# Toda solitons near the hard-sphere limit: finding the pair potential from two pulses

> **Main line 1.** Atoms of mass $m$ form an infinite chain with nearest-neighbour potential $V(r)=\frac{a}{b}e^{-br}+ar$, where $a,b>0$. It carries the pulse
> $$e^{-br_n}-1=\sinh^2\!\kappa\;\mathrm{sech}^2\theta_n,\qquad \theta_n=\kappa n-\beta t,\qquad \beta=\sqrt{\frac{ab}{m}}\,\sinh\kappa,\qquad \kappa>0.$$

**Note 1: what $r_n$ measures.** Let $u_n$ be the displacement of atom $n$ and $r_n=u_{n+1}-u_n$. Since $V'(r)=a(1-e^{-br})$ vanishes at $r=0$, $r_n$ is the change of a bond from its rest length $d$, and a compressed bond has $r_n<0$. The stiffness is $V''(0)=ab$, so long harmonic waves travel at $c_0=d\sqrt{ab/m}$.

**Note 2: why the squared sech fits.** Newton's law $m\ddot u_n=V'(r_n)-V'(r_{n-1})$, subtracted for neighbouring atoms, gives for $f_n=e^{-br_n}-1$
$$\frac{m}{b}\frac{d^2}{dt^2}\ln(1+f_n)=a\,(f_{n+1}-2f_n+f_{n-1}).$$
The step that opens the left side is the factorisation
$$1+\sinh^2\!\kappa\;\mathrm{sech}^2\theta_n=\frac{\cosh\theta_{n+1}\cosh\theta_{n-1}}{\cosh^2\theta_n}.$$
Each $\ln\cosh\theta$ has second time derivative $\beta^2\,\mathrm{sech}^2\theta$. The left side is therefore $\frac{m\beta^2}{b\sinh^2\kappa}(f_{n+1}-2f_n+f_{n-1})$, and the two sides agree when $m\beta^2=ab\sinh^2\kappa$.

> **Main line 2.** The pulse has speed $c_0\sinh\kappa/\kappa$, total compression $2\kappa/b$ and energy $\frac{2a}{b}(\sinh\kappa\cosh\kappa-\kappa)$.

**Note 3: from compression to the shift of one atom.** The factorisation also integrates the bonds to displacements. Up to a common constant,
$$u_n=-\frac1b\left(\ln\cosh\theta_n-\ln\cosh\theta_{n-1}\right).$$
As $t$ runs from $-\infty$ to $\infty$, $u_n$ rises from $-\kappa/b$ to $\kappa/b$. Every atom is thus left shifted by
$$D=\frac{2\kappa}{b},$$
which equals $-\sum_n r_n$. The motion repeats on the next atom after the delay $\tau=\kappa/\beta$. The pulse advances by $d$ in this time, which gives the stated speed. Define the speed $w$ as the total shift divided by the delay:
$$w=\frac{D}{\tau}=\frac{2\beta}{b}=2\sqrt{\frac{a}{mb}}\,\sinh\kappa .$$

**Note 4: why the energy is constant although its parts are not.** Write $T_n=\tanh\theta_n$. Then $\dot u_n=\frac{\beta}{b}(T_n-T_{n-1})$. With potential energy counted from $V(0)$,
$$E=\frac{a\sinh^2\kappa}{b}\sum_n\left[\tfrac12(T_n-T_{n-1})^2+1-T_n^2\right]+a\sum_n r_n .$$
The potential part alone varies with time. In the full sum, $T_n^2$ may be replaced by $\frac12(T_n^2+T_{n-1}^2)$, because the difference telescopes to zero. The bracket becomes $1-T_nT_{n-1}=(T_n-T_{n-1})\coth\kappa$, whose sum is $2\coth\kappa$. The last term is $-2a\kappa/b$, and the stated energy follows.

> **Main line 3.** For large $b$ the chain becomes a row of hard spheres.

**Note 5: large $b$, with what held fixed?** Eliminating $\kappa$ gives
$$a=\frac{m b\,w^2}{4\sinh^2(bD/2)} .$$
If $D$ and $w$ are held fixed, then $\kappa=bD/2\to\infty$ and $a$ tends to zero as $mbw^2e^{-bD}$. With $s=n-t/\tau$, the atomic velocity is
$$\dot u_n=\frac w2\left[\tanh\kappa s-\tanh\kappa(s-1)\right],$$
which tends to $w$ for $0<s<1$ and to zero outside this interval. One atom at a time crosses a gap $D$ at speed $w$, stops, and hands its velocity on: these are hard spheres with gaps. If instead $a$ and $w$ are held fixed, $D=\frac2b\,\mathrm{arsinh}\!\left(\frac w2\sqrt{mb/a}\right)\to0$, and the spheres touch at rest. The problem below belongs to the first case.

## The inverse problem

A model chain has atoms of mass $m=$ 63.55 amu, the mass of copper; no other property of copper enters. The values below are made for this exercise, in the form in which a numerical run of the chain would yield them. Each pulse was started separately in a chain at rest. The shifts $D$ are rounded to within ±0.0005 Å and the delays $\tau$ to within ±0.05 fs.

| Pulse | $D$ (Å) | $\tau$ (fs) |
|---|---|---|
| 1 | 0.606 | 307.2 |
| 2 | 0.904 | 103.3 |
| 3 | 0.756 | 181.0 |

**Find $a$ and $b$ from pulses 1 and 2, bound their errors, and test the model with pulse 3.**

**Note 6: why not use one pulse and its energy?** Three data $D,\tau,E$ and a known mass would suffice in principle. Dividing the energy by $\frac12mw^2$ gives
$$q=\frac{E}{\frac12mw^2}=\coth\kappa-\frac{\kappa}{\sinh^2\kappa},\qquad \frac{dq}{d\kappa}=\frac{2(g-1)}{\sinh^2\kappa},\qquad g=\kappa\coth\kappa .$$
In the hard-sphere limit $q\to1$ whatever the value of $b$. A small error $dq$ enters $\kappa$ multiplied by $\sinh^2\kappa/[2(g-1)]$. With the values of $\kappa$ found in Note 7, this factor is 25.9 for pulse 1 and 296 for pulse 2. The harder the collision, the less its energy says about the softness of the wall.

**Note 7: two pulses compare two depths of the wall.** The ratio of the two speeds $w_i=D_i/\tau_i$ removes $a$ and $m$:
$$\frac{\sinh(bD_2/2)}{\sinh(bD_1/2)}=\frac{w_2}{w_1}=\frac{D_2\tau_1}{D_1\tau_2}.$$
The logarithm of the left side has slope $(g_2-g_1)/b$ in $b$. The function $x\coth x$ increases for $x>0$, since its derivative is $(\sinh x\cosh x-x)/\sinh^2x$. For $D_2>D_1$ the left side thus rises steadily from $D_2/D_1$ to infinity. There is one positive root if $\tau_1>\tau_2$, as here.

The data give $w_1=$ 197 m/s and $w_2=$ 875 m/s. For large $\kappa$, $\sinh\kappa$ may be replaced by $e^\kappa/2$, which yields the starting value
$$b\approx\frac{2\ln(w_2/w_1)}{D_2-D_1}=\;9.999\ \text{Å}^{-1}.$$
The full equation gives $b=$ 9.984 Å⁻¹, hence $\kappa_1=$ 3.03 and $\kappa_2=$ 4.51. The formula of Note 5, applied to pulse 1, then gives $a=$ 0.606 meV/Å.

**Note 8: how the errors carry through.** Let $\delta_i=dD_i/D_i$ and $\epsilon_i=d\tau_i/\tau_i$. Since $d\ln\sinh\kappa_i=g_i(db/b+\delta_i)$, the logarithm of the ratio equation varies as
$$g_2\left(\frac{db}{b}+\delta_2\right)-g_1\left(\frac{db}{b}+\delta_1\right)=\delta_2-\epsilon_2-\delta_1+\epsilon_1 .$$
Each pulse enters through one combination, $s_i=(g_i-1)\delta_i+\epsilon_i$:
$$\frac{db}{b}=\frac{s_1-s_2}{g_2-g_1}.$$
Varying the formula for $a$ at pulse 1 gives
$$\frac{da}{a}=-(2g_1-1)\frac{db}{b}-2s_1=\frac{(2g_1-1)s_2-(2g_2-1)s_1}{g_2-g_1}.$$
The first form shows the coupling: a relative error in $b$ reappears in $a$ with opposite sign, multiplied by $2g_1-1=$ 5.08.

Rounding bounds each combination by $S_i=(g_i-1)h_D/D_i+h_\tau/\tau_i$, where $h_D$ and $h_\tau$ are the half-digits stated above. The signs of the roundings are free, so to first order
$$\left|\frac{db}{b}\right|\le\frac{S_1+S_2}{g_2-g_1},\qquad \left|\frac{da}{a}\right|\le\frac{(2g_1-1)S_2+(2g_2-1)S_1}{g_2-g_1}.$$
These bounds are 0.29 % for $b$ and 1.8 % for $a$. The result is

$$b=(9.98\pm0.03)\ \text{Å}^{-1},\qquad a=(0.606\pm0.011)\ \text{meV/Å}.$$

The starting value of Note 7 differs from the root by less than the bound on $b$. For independent random errors, the variances of $s_1$ and $s_2$ replace the bounds, and the terms add in quadrature with the squares of the same coefficients.

**Note 9: what the hard limit does to the errors.** Let $b$ grow while the shifts and the relative data errors stay fixed. Then $g_i\to\kappa_i=bD_i/2$, and the leading terms are
$$\frac{db}{b}\to-\frac{dD_2-dD_1}{D_2-D_1},\qquad \frac{da}{a}\to\frac{b\,D_1D_2(\delta_2-\delta_1)}{D_2-D_1}\quad(\delta_1\neq\delta_2).$$
The relative error of $b$ stays finite, whereas that of $a$ grows in proportion to $b$. Timing errors drop out of the first limit.

**Note 10: the test that pulses 1 and 2 cannot give.** Two equations with one solution for two unknowns leave nothing to contradict the model. Pulse 3 does. Its shift and the fitted parameters give $\kappa_3=bD_3/2=$ 3.77 and predict
$$\tau_3=\frac{D_3}{2\sinh\kappa_3}\sqrt{\frac{mb}{a}}=\;180.9\ \text{fs},$$
against the listed 181.0 fs. At fixed $a$ and $b$, $d\tau/\tau=-(g-1)\,dD/D$. Rounding of $D_3$ and $\tau_3$ therefore allows a difference of 0.38 fs even with perfect parameters, and the difference found is smaller. Pulse 3 is consistent with the Toda form.

The test with pulse 3 is shown here as delay $\tau$ against shift $D$ for $m=$ 63.55 amu, with the fitted parameters and, for comparison, with $b=$ 8 and 12 Å⁻¹, where $a$ is chosen so that each curve passes through pulse 1. Pulse 2 selects the fitted curve, and pulse 3, which was not used in the fit, falls on it. The curve for the smaller $b$ passes above both of these pulses, and the curve for the larger $b$ passes below them.

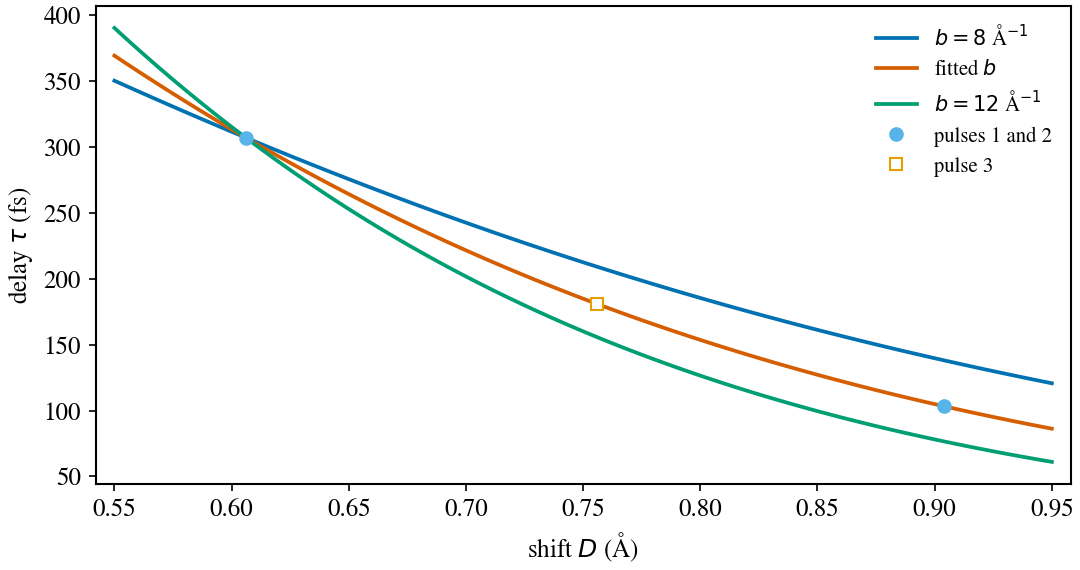

**Note 11: the values behind the table.** The data were computed with $a=$ 0.6 meV/Å, $b=$ 10 Å⁻¹ and $\kappa=$ 3.0315, 4.518 and 3.779 for pulses 1, 2 and 3, and then rounded. Both parameters lie inside the intervals of Note 8.